\section*{Gas saturation in the titanium sinter of a PEM electrolyser}

\textbf{Question.} I am modelling oxygen removal on the anode side of a PEM electrolyser. A flat, hydrophilic titanium sinter lies between the catalyst layer and the water channel. Oxygen forms at the catalyst layer and has to cross the water-filled sinter to reach the channel. I want the fraction $s$ of the pore volume that the gas occupies, as a function of depth.

The operating data are:
\begin{itemize}
\item current density $i = 2$ A/cm$^2$;
\item sinter thickness $L = 1$ mm;
\item temperature $T = 353$ K, uniform;
\item absolute pressure at the channel face $p = 200$ kPa.
\end{itemize}

No measured values for my sinter or its fluids enter, so all of the following are assumed parameters of a model:
\begin{itemize}
\item porosity $\varepsilon = 0.35$ and permeability $K = 1.0\ \mu\mathrm{m}^2$;
\item surface tension $\gamma = 0.063$ N/m, and $\cos\theta = 0.5$ for the contact angle measured through the water;
\item viscosities $\mu_g = 22\ \mu\mathrm{Pa\,s}$ for the gas and $\mu_l = 0.35$ mPa\,s for the water;
\item vapour pressure $p_v = 47$ kPa and molar volume of liquid water $V_w = 18.5$ cm$^3$/mol;
\item electro-osmotic drag of $n_d = 3$ water molecules per proton;
\item relative permeabilities $s^3$ for gas and $(1-s)^3$ for water;
\item the Leverett function $J(s) = a_1 s - a_2 s^2 + a_3 s^3$ with $a_1 = 1.417$, $a_2 = 2.120$, $a_3 = 1.263$.
\end{itemize}

Take $s=0$ at the channel face. What are $s$ at the catalyst layer, the mean of $s$ over the sinter, and the gas pressure at the catalyst layer? Does $s$ grow as the fourth root of the current? Does it matter if the channel face has $s = 0.1$ instead? And may I treat the water pressure and the gas density as uniform?

\bigskip
\textbf{Answer.} The profile follows from one balance: the capillary pressure gradient supplies the gas pressure gradient that Darcy's law requires. I first take the water pressure and the gas density as uniform, then test both premises.

\subsection*{1. Conventions and gas flux}

Let $x$ run from the channel face ($x=0$) to the catalyst layer ($x=L$). The flow is steady and one-dimensional, and the $x$ axis is horizontal, so gravity has no component along it. Velocities are volume fluxes per total cross-section. I write $u_g$ for the magnitude of the gas velocity, which points towards $-x$.

The anode reaction is $2\,\mathrm{H_2O} \rightarrow \mathrm{O_2} + 4\,\mathrm{H^+} + 4\,e^-$. All of the oxygen is taken to leave as gas through the sinter, so its molar flux is
\begin{equation}
\frac{i}{4F} = 0.0518\ \mathrm{mol\,m^{-2}\,s^{-1}} .
\end{equation}
The gas is ideal and saturated with vapour. Its oxygen concentration is therefore $(p-p_v)/(RT)$, and at uniform pressure and temperature there is no composition gradient to drive diffusion. Dividing flux by concentration gives
\begin{equation}
u_g = \frac{i}{4F}\,\frac{RT}{p-p_v}
= \left(0.0518\ \mathrm{\frac{mol}{m^2\,s}}\right)
\left(0.0192\ \mathrm{\frac{m^3}{mol}}\right)
= 0.994\ \mathrm{mm/s} .
\end{equation}

\subsection*{2. The saturation profile}

Water wets the sinter, so the gas has the higher pressure:
\begin{equation}
p_g - p_l = p_c(s) = \gamma\cos\theta\,\sqrt{\frac{\varepsilon}{K}}\;J(s) .
\end{equation}
Darcy's law for gas moving towards $-x$ reads
\begin{equation}
u_g = \frac{K s^3}{\mu_g}\,\frac{dp_g}{dx} .
\end{equation}
With $p_l$ uniform, $dp_g/dx = p_c'(s)\,ds/dx$. Since $K\sqrt{\varepsilon/K}=\sqrt{\varepsilon K}$,
\begin{equation}
s^3 J'(s)\,\frac{ds}{dx} = \frac{\mu_g u_g}{\gamma\cos\theta\,\sqrt{\varepsilon K}} ,
\qquad J'(s) = a_1 - 2a_2 s + 3a_3 s^2 .
\end{equation}
The right-hand side is constant. Integration from $s=0$ at $x=0$ gives
\begin{equation}
G(s) \equiv \frac{a_1}{4}s^4 - \frac{2a_2}{5}s^5 + \frac{a_3}{2}s^6
= \Lambda\,\frac{x}{L} ,
\qquad
\Lambda = \frac{\mu_g u_g L}{\gamma\cos\theta\,\sqrt{\varepsilon K}} .
\end{equation}
With the coefficients inserted,
\begin{equation}
s^4\left(0.354 - 0.848\,s + 0.631\,s^2\right) = \Lambda\,\frac{x}{L} .
\end{equation}

The solution is unique. The quadratic $J'(s)$ has no real zero because $a_2^2 < 3a_1a_3$, so $J'>0$ and $G$ rises steadily with $s$. A solution below $s=1$ exists if $\Lambda < G(1) = 0.138$.

Both the numerator and the denominator of $\Lambda$ are forces:
\begin{equation}
\Lambda = \frac{0.0219\ \mathrm{nN}}{18.6\ \mathrm{nN}} ,
\qquad 10^3\Lambda = 1.17 .
\end{equation}
This lies below $G(1)$. Solving $G(s_L)=\Lambda$ numerically gives the saturation at the catalyst layer,
\begin{equation}
s_L = 0.293 .
\end{equation}

\subsection*{3. Does the fourth-root law hold?}

It holds in the limit $s\to0$. There the first term of $G$ dominates, and
\begin{equation}
s \simeq \left(\frac{4\Lambda}{a_1}\,\frac{x}{L}\right)^{1/4} \propto (i\,x)^{1/4} .
\end{equation}
The full equation and this limiting form compare as follows.

\begin{center}
\begin{tabular}{ccc}
$x/L$ & $s$, full equation & $s$, fourth-root law \\
\hline
$1/16$ & 0.130 & 0.120 \\
$1/4$ & 0.192 & 0.170 \\
$1/2$ & 0.236 & 0.202 \\
$1$ & 0.293 & 0.240
\end{tabular}
\end{center}

The fourth-root law gives the smaller value at every depth. The terms it drops sum to $-s^5(2a_2/5 - a_3 s/2)$, which is negative for $0<s\le1$ with these coefficients, so a larger $s$ is needed to reach the same $\Lambda x/L$.

The local exponent shows how the growth departs from a fourth root. Since $G(s)$ is proportional to $ix$ and $G' = s^3J'$,
\begin{equation}
n(s) = \frac{d\ln s}{d\ln(ix)} = \frac{G(s)}{s^4J'(s)}
= \frac14 + \frac{s\,(2a_2 - 5a_3 s)}{20\,J'(s)} .
\end{equation}
The exponent exceeds $1/4$ as long as $s < 2a_2/(5a_3) = 0.671$. At the catalyst layer it is $n(s_L) = 0.320$.

Doubling the current at fixed $T$ and $p$ doubles $u_g$ and hence $\Lambda$. The root of $G(s)=2\Lambda$ is $s = 0.368$, a rise by the factor 1.26, whereas a fourth root would give $2^{1/4} = 1.19$.

\subsection*{4. Mean saturation and gas pressure}

For the mean, change the variable from $x$ to $s$ with $dx/L = s^3J'(s)\,ds/\Lambda$:
\begin{equation}
\bar s = \frac1L\int_0^L s\,dx
= \frac1\Lambda\int_0^{s_L}s^4J'(s)\,ds
= \frac1\Lambda\left(\frac{a_1}{5}s_L^5-\frac{a_2}{3}s_L^6+\frac{3a_3}{7}s_L^7\right)
= 0.225 .
\end{equation}

At the channel face $J(0)=0$, so both phases have the pressure $p$ there. The gas pressure at the catalyst layer exceeds $p$ by
\begin{equation}
\Delta p_g = \gamma\cos\theta\,\sqrt{\frac{\varepsilon}{K}}\;J(s_L)
= \left(18.6\ \mathrm{kPa}\right)\left(0.265\right)
= 4.93\ \mathrm{kPa} ,
\end{equation}
which makes the gas pressure there 204.9 kPa.

\subsection*{5. Gas already present at the channel face}

If $s=s_0$ at $x=0$ and $u_g$ is unchanged, the lower limit of the integral changes:
\begin{equation}
G(s_L) = G(s_0) + \Lambda .
\end{equation}
For $s_0 = 0.1$ the added term is $10^3G(s_0) = 0.0276$, against $10^3\Lambda = 1.17$. The saturation at the catalyst layer becomes 0.295 instead of 0.293. The boundary value enters $G$ through its fourth and higher powers, so the change at the catalyst layer is much smaller than the change at the channel face.

The depth $x/L$ runs from the channel face to the catalyst layer in the plot of $s$, with $i = 2$ A/cm$^2$, $L = 1$ mm, $T = 353$ K and $p = 200$ kPa held fixed. The full-equation profiles for $s=0$ and $s=0.1$ at the channel face draw together with depth. The fourth-root law falls increasingly below both towards the catalyst layer.

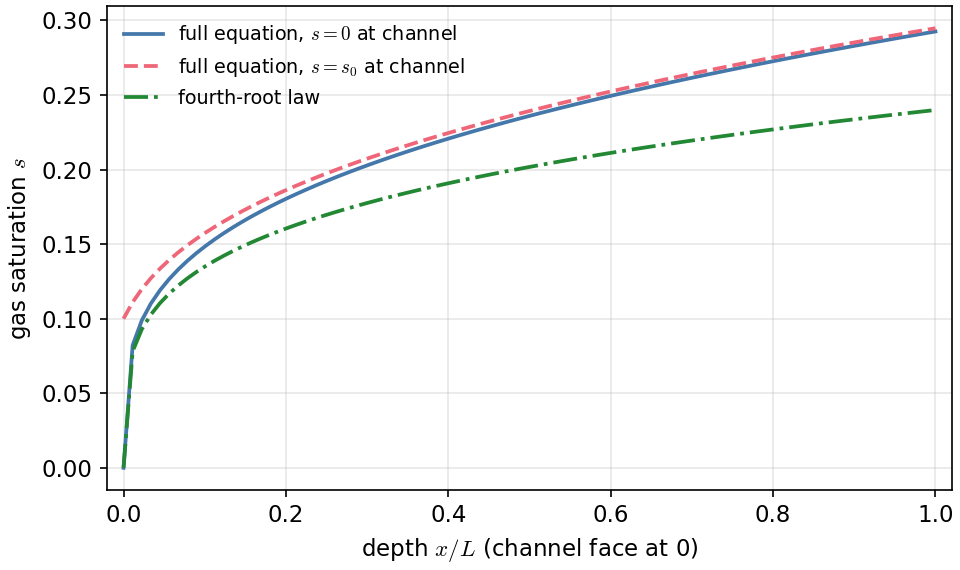

\subsection*{6. Is the water pressure uniform?}

Water flows towards $+x$. It supplies the reaction, the drag into the membrane and the vapour carried off by the gas. If all of it comes through the sinter, then
\begin{equation}
u_l = \frac{V_w i}{F}\left[\frac12+n_d+\frac{p_v}{4(p-p_v)}\right]
= 13.7\ \mu\mathrm{m/s} .
\end{equation}
Darcy's law for the water gives $dp_l/dx = -\mu_l u_l/[K(1-s)^3]$. Subtracting this from the gas gradient turns the profile equation into
\begin{equation}
s^3J'(s)\,\frac{ds}{dx} = \frac{\Lambda}{L}\left[1+r\left(\frac{s}{1-s}\right)^3\right] ,
\qquad r = \frac{\mu_l u_l}{\mu_g u_g} = 0.220 .
\end{equation}
The added term grows with $s$. At $s=s_L$ it is 1.6\,\% of the leading one. Integrating the complete equation up to the same $s_L$ gives
\begin{equation}
x_* = \frac{L}{\Lambda}\int_0^{s_L}\frac{s^3J'(s)\,ds}{1+r\,[s/(1-s)]^3} ,
\qquad 1-\frac{x_*}{L} = 0.68\,\% .
\end{equation}
The counterflow of water thus moves the point where $s=s_L$ towards the channel by this fraction of the thickness.

\subsection*{7. Is the gas density uniform?}

Return to uniform water pressure and let the gas compress. At saturation $s$ the gas velocity is then $u_g$ times
\begin{equation}
\varphi(s) = \frac{p-p_v}{p-p_v+p_c(s)} \le 1 .
\end{equation}
Less volume flux means less saturation, so the value at the catalyst layer cannot exceed $s_L$. Hence $\varphi$ nowhere falls below $\varphi(s_L) = 0.969$. The corrected saturation lies between the root of $G(s)=\varphi(s_L)\Lambda$ and the root of $G(s)=\Lambda$, that is, between 0.290 and 0.293.

\subsection*{8. The same equation for a hydrophobic gas diffusion layer}

In this derivation $s$ belongs to the non-wetting phase. In a hydrophobic layer of a fuel cell that phase is liquid water, and $p_l-p_g = \gamma|\cos\theta|\sqrt{\varepsilon/K}\,J(s)$. Let the gas pressure be uniform and let all product water leave as liquid through this layer. The water velocity is then $iM_w/(2F\rho)$, with molar mass $M_w$ and density $\rho$. With the kinematic viscosity $\nu=\mu_l/\rho$, the same integration gives
\begin{equation}
s^4\left(0.354 - 0.848\,s + 0.631\,s^2\right)
= \frac{i\,M_w\,\nu\,x}{2F\,\gamma\,|\cos\theta|\,\sqrt{\varepsilon K}} ,
\end{equation}
where $s$ is the liquid saturation, $x$ starts at the channel and $s=0$ there.

\subsection*{Result}

For the model sinter, gas fills a fraction $s_L = 0.293$ of the pores at the catalyst layer and $\bar s = 0.225$ on average, and the gas pressure rises by 4.93 kPa across the sinter. The fourth-root law is the limit of small saturation; at the catalyst layer the local exponent is 0.320.